# Appendix: Two-sided bounds on $C_6$ and the oscillator-strength count

## A.1 Conventions and the sums for hydrogen

Atomic units are used: $\hbar=m_e=e=4\pi\varepsilon_0=1$. The nucleus is fixed, the Hamiltonian $H$ is nonrelativistic, and retardation is left out. For an atom in a spherically symmetric ground state with energy $E_0$, let $\omega_n>0$ be the excitation energies and $f_n\ge 0$ the dipole oscillator strengths. Sums over $n$ include the integral over the continuum. Define

$$S(k)=\sum_n f_n\,\omega_n^{k},\qquad \alpha(i\omega)=\sum_n\frac{f_n}{\omega_n^2+\omega^2}.$$

The static polarizability is $S(-2)$, and the Thomas–Reiche–Kuhn rule makes $S(0)$ the total number of electrons. For two like atoms at distance $R$ the leading dispersion energy is $-C_6/R^6$, with

$$C_6=\frac{3}{\pi}\int_0^\infty \alpha(i\omega)^2\,d\omega=\frac32\sum_{n,m}\frac{f_nf_m}{\omega_n\omega_m(\omega_n+\omega_m)} .$$

For hydrogen the sums follow without summing over states. Let $\Omega=H-E_0$ act on functions $r\cos\theta\,g(r)\,e^{-r}/\sqrt\pi$. It replaces $g$ by

$$Dg=-\tfrac12 g''+\left(1-\tfrac2r\right)g'+\tfrac1r\,g ,$$

and the scalar product of two such functions is $\langle g|h\rangle=\frac43\int_0^\infty r^4 g\,h\,e^{-2r}dr$. Laguerre's equation gives $DL_n^{(3)}(2r)=(n+1)L_n^{(3)}(2r)/r$. Hence the functions

$$s_n=\left[\frac{12}{(n+1)^2(n+2)(n+3)}\right]^{1/2}L_n^{(3)}(2r),\qquad n=0,1,2,\dots$$

satisfy $\langle s_n|\Omega|s_m\rangle=\delta_{nm}$. The vectors $e_n=\Omega^{1/2}s_n$ are therefore orthonormal, and they are complete in this channel because the Coulomb Sturmian functions are. In the basis $e_n$ the operator $\Omega^{-1}$ has the matrix $T_{nm}=\langle s_n|s_m\rangle$, whose nonzero elements are

$$T_{nn}=\frac{n+2}{n+1},\qquad T_{n,n+1}=T_{n+1,n}=-\frac12\sqrt{\frac{n+4}{n+2}} .$$

With $\psi_0$ the ground state, $s_0=\sqrt2\,z\psi_0$. Since $f_n=2\omega_n|\langle n|z|0\rangle|^2$,

$$S(k)=2\langle z\psi_0|\Omega^{k+1}|z\psi_0\rangle=\langle e_0|\Omega^k|e_0\rangle,\qquad S(-k)=(T^k)_{00}\quad(k\ge0).$$

The first components of $T^2e_0$ are $9/2$, $-7/(2\sqrt2)$ and $\sqrt{5/24}$, and the others vanish. This yields

- $S(0)=1$,
- $S(-2)=9/2$,
- $S(-4)=81/4+49/8+5/24=$ 26.583.

## A.2 An attempt that is wrong

**The following argument is incorrect, and so is its result.**

> The low-frequency response of hydrogen is represented by one oscillator, $N_v/(\omega_v^2+\omega^2)$. Matching the first two coefficients of the expansion in $\omega^2$ requires $N_v/\omega_v^2=S(-2)$ and $N_v/\omega_v^4=S(-4)$, so the effective valence count is
>
> $$N_v=\frac{S(-2)^2}{S(-4)},$$
>
> which equals 0.762. The Slater–Kirkwood expression is an upper bound when it contains the number of electrons. With the effective number in place of $S(0)$,
>
> $$\alpha(i\omega)\le\frac{N_v}{\omega^2+N_v/S(-2)}\qquad\text{for all }\omega\ge0. \tag{W}$$
>
> Squaring and integrating gives the rigorous ceiling
>
> $$C_6\le\frac34\,N_v^{1/2}\,S(-2)^{3/2},$$
>
> that is, $C_6\le$ 6.249 for the H–H pair.

## A.3 The symptom

A variational lower bound lies above this ceiling. Write $t_n=1/\omega_n$, so that

$$C_6=\frac32\sum_{n,m}f_nf_m\frac{t_n^2t_m^2}{t_n+t_m}=\frac32\,B^{\mathsf T}G^{-1}B,$$

where $B=Te_0\otimes Te_0$ and $G=T\otimes1+1\otimes T$. The operator $G$ is positive. Completing the square shows that, for every real vector $v$,

$$2v^{\mathsf T}B-v^{\mathsf T}Gv\le B^{\mathsf T}G^{-1}B .$$

Let $v$ be confined to products of $e_0,\dots,e_{K-1}$ with $K\ge2$. This space contains $B$, because $Te_0$ has components along $e_0$ and $e_1$ alone. Maximizing the left side then amounts to replacing $T$ by its leading $K\times K$ block. The resulting number $C_6^{(K)}$ satisfies $C_6^{(K)}\le C_6$ and cannot decrease as $K$ grows.

For $K=2$ the block is

$$\begin{pmatrix}2&-1/\sqrt2\\-1/\sqrt2&3/2\end{pmatrix}.$$

Its eigenvalues are $t=1$ and $t=5/2$. The squared components of $e_0$ along the eigenvectors are $1/3$ and $2/3$: they add to 1 and reproduce $T_{00}=2$. Therefore

$$C_6\ge C_6^{(2)}=\frac32\left(\frac1{18}+\frac{50}{63}+\frac{125}{36}\right),$$

which is 6.482. This exceeds the alleged ceiling of 6.249, so the attempt contains an error.

## A.4 The faulty line

The faulty line is (W). As $\omega\to\infty$, $\omega^2\alpha(i\omega)$ tends to $S(0)$, whereas $\omega^2$ times the right side of (W) tends to $N_v$. Whenever $N_v<S(0)$, the inequality is violated at sufficiently large $\omega$. Thus no count smaller than the full sum can make (W) valid at all frequencies.

For the count chosen in the attempt the failure is stronger. Put $\omega_L^2=S(-2)/S(-4)$. Then $N_v=S(-2)\,\omega_L^2$, and the right side of (W) becomes

$$\frac{S(-2)}{1+\omega^2/\omega_L^2}.$$

The next section proves that this function is a lower bound on $\alpha(i\omega)$. The attempt has therefore computed a floor and called it a ceiling.

## A.5 The mended derivation

Assume that $S(0)$, $S(-2)$ and $S(-4)$ are finite. The weights $p_n=f_n/[\omega_n^2S(-2)]$ are nonnegative and add to 1.

**Upper bound.** With $y_n=\omega_n^2$,

$$\alpha(i\omega)=S(-2)\sum_n p_n\frac{y_n}{y_n+\omega^2}.$$

The function $y/(y+\omega^2)$ is concave for $y>0$, and the mean of $y_n$ is $\sum_np_ny_n=S(0)/S(-2)$. Jensen's inequality gives

$$\alpha(i\omega)\le\frac{S(0)}{\omega^2+\omega_U^2},\qquad \omega_U^2=\frac{S(0)}{S(-2)}.$$

The full $S(0)$ enters here through the mean of $\omega_n^2$ under the weights $p_n$, which is $S(0)/S(-2)$. The sum $S(0)$ runs over every excitation, and a count $N_v<S(0)$ in its place does not give that mean.

**Lower bound.** With $x_n=1/\omega_n^2$,

$$\alpha(i\omega)=S(-2)\sum_n\frac{p_n}{1+\omega^2x_n}.$$

The function $1/(1+\omega^2x)$ is convex for $x>0$, and the mean of $x_n$ is $S(-4)/S(-2)$. Hence

$$\alpha(i\omega)\ge\frac{S(-2)}{1+\omega^2/\omega_L^2}.$$

**Integration.** Both bounds have the form $S(-2)/(1+\omega^2/w^2)$, with $w=\omega_U$ or $w=\omega_L$. All functions are positive, so squaring preserves the order. The integral

$$\int_0^\infty\frac{d\omega}{(1+\omega^2/w^2)^2}=\frac{\pi w}{4}$$

turns each bound into $\frac34S(-2)^2w$. The result is

$$\boxed{\;\frac34\,\frac{S(-2)^{5/2}}{S(-4)^{1/2}}\;\le\;C_6\;\le\;\frac34\,S(0)^{1/2}S(-2)^{3/2}\;}$$

The right-hand member is the Slater–Kirkwood expression with the complete electron number.

**Place in the Padé hierarchy.** When the excitation energies have a positive lower limit, the small-$\omega$ expansion

$$\alpha(i\omega)=\sum_{k=0}^\infty(-\omega^2)^kS(-2k-2)$$

is a Stieltjes series in $\omega^2$. Its Padé approximants obey $[N-1/N]\le\alpha(i\omega)\le[N/N]$ for $\omega^2\ge0$. The lower bound above is $[0/1]$.

The upper bound is not one of the $[N/N]$ approximants to this series. The approximant $[0/0]$ is the constant $S(-2)$, whose square has no finite integral over $\omega$. The approximant

$$[1/1]=\frac{S(-2)+\left[S(-2)S(-6)/S(-4)-S(-4)\right]\omega^2}{1+\omega^2S(-6)/S(-4)}$$

tends to $S(-2)-S(-4)^2/S(-6)$ as $\omega\to\infty$. By the Cauchy–Schwarz inequality this limit is positive when strength resides at more than one frequency, so the integral diverges again.

The finite ceiling instead combines the value $S(-2)$ at $\omega=0$ with the leading behaviour $S(0)/\omega^2$ at large $\omega$. It is a two-point Padé approximant, and its second datum is the one that the attempt replaced.

$\omega^2\alpha(i\omega)$ for hydrogen, computed with the leading $6\times6$ block of $T$, is plotted against $\omega$ together with the two bounds, each multiplied by $\omega^2$. The three curves merge at low frequency. At high frequency the hydrogen curve joins the upper bound in approaching $S(0)=1$, while the lower bound, which is also the right side of (W), levels off at $N_v=$ 0.762.

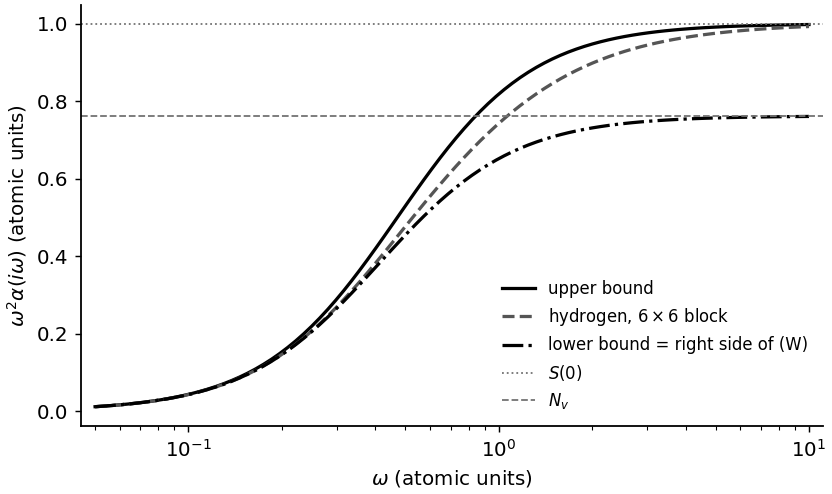

## A.6 The size of the error for H–H

Inserting the sums of Section A.1 gives

| Quantity | Value in $E_h a_0^6$ |
|---|---:|
| Lower bound from $S(-2)$ and $S(-4)$ | 6.249 |
| Alleged ceiling with $N_v$ | 6.249 |
| Variational lower bound $C_6^{(2)}$ | 6.482 |
| Variational lower bound $C_6^{(6)}$ | 6.499 |
| Valid ceiling with $S(0)=1$ | 7.159 |

The first two entries coincide, as Section A.4 requires. The valid statement is

$$C_6^{(6)}\le C_6\le\frac34\,S(-2)^{3/2},$$

or 6.499 $\le C_6\le$ 7.159.

The alleged ceiling falls below $C_6$ by at least 0.250 $E_ha_0^6$, which is at least 3.85 percent of $C_6$. Relative to the valid ceiling it is too small by the factor $\sqrt{N_v/S(0)}=$ 0.873, a reduction of 12.7 percent.

For a trial count $q$, the expression $\frac34q^{1/2}S(-2)^{3/2}$ increases with $q$ and equals $C_6$ at

$$q_*=\frac{16\,C_6^2}{9\,S(-2)^3}.$$

The two-sided bound is equivalent to

$$\frac{S(-2)^2}{S(-4)}\le q_*\le S(0).$$

For H–H, $C_6^{(6)}\le C_6$ implies that $q_*$ is at least 0.824. Every smaller count gives a number below $C_6$. A count between $q_*$ and $S(0)$ gives a number that is not below $C_6$, but the proof of Section A.5 does not certify it: establishing that $q\ge q_*$ requires further information about $C_6$. A count $q\ge S(0)$ is certified, because it can only raise the valid ceiling.

For an atom with core electrons, the certified count is likewise the total electron number. Replacing it by a smaller valence count $N_v$ multiplies the ceiling by $\sqrt{N_v/S(0)}<1$ and removes the premise from which the upper bound was derived. The resulting expression may serve as an estimate, but the derivation no longer makes it a bound.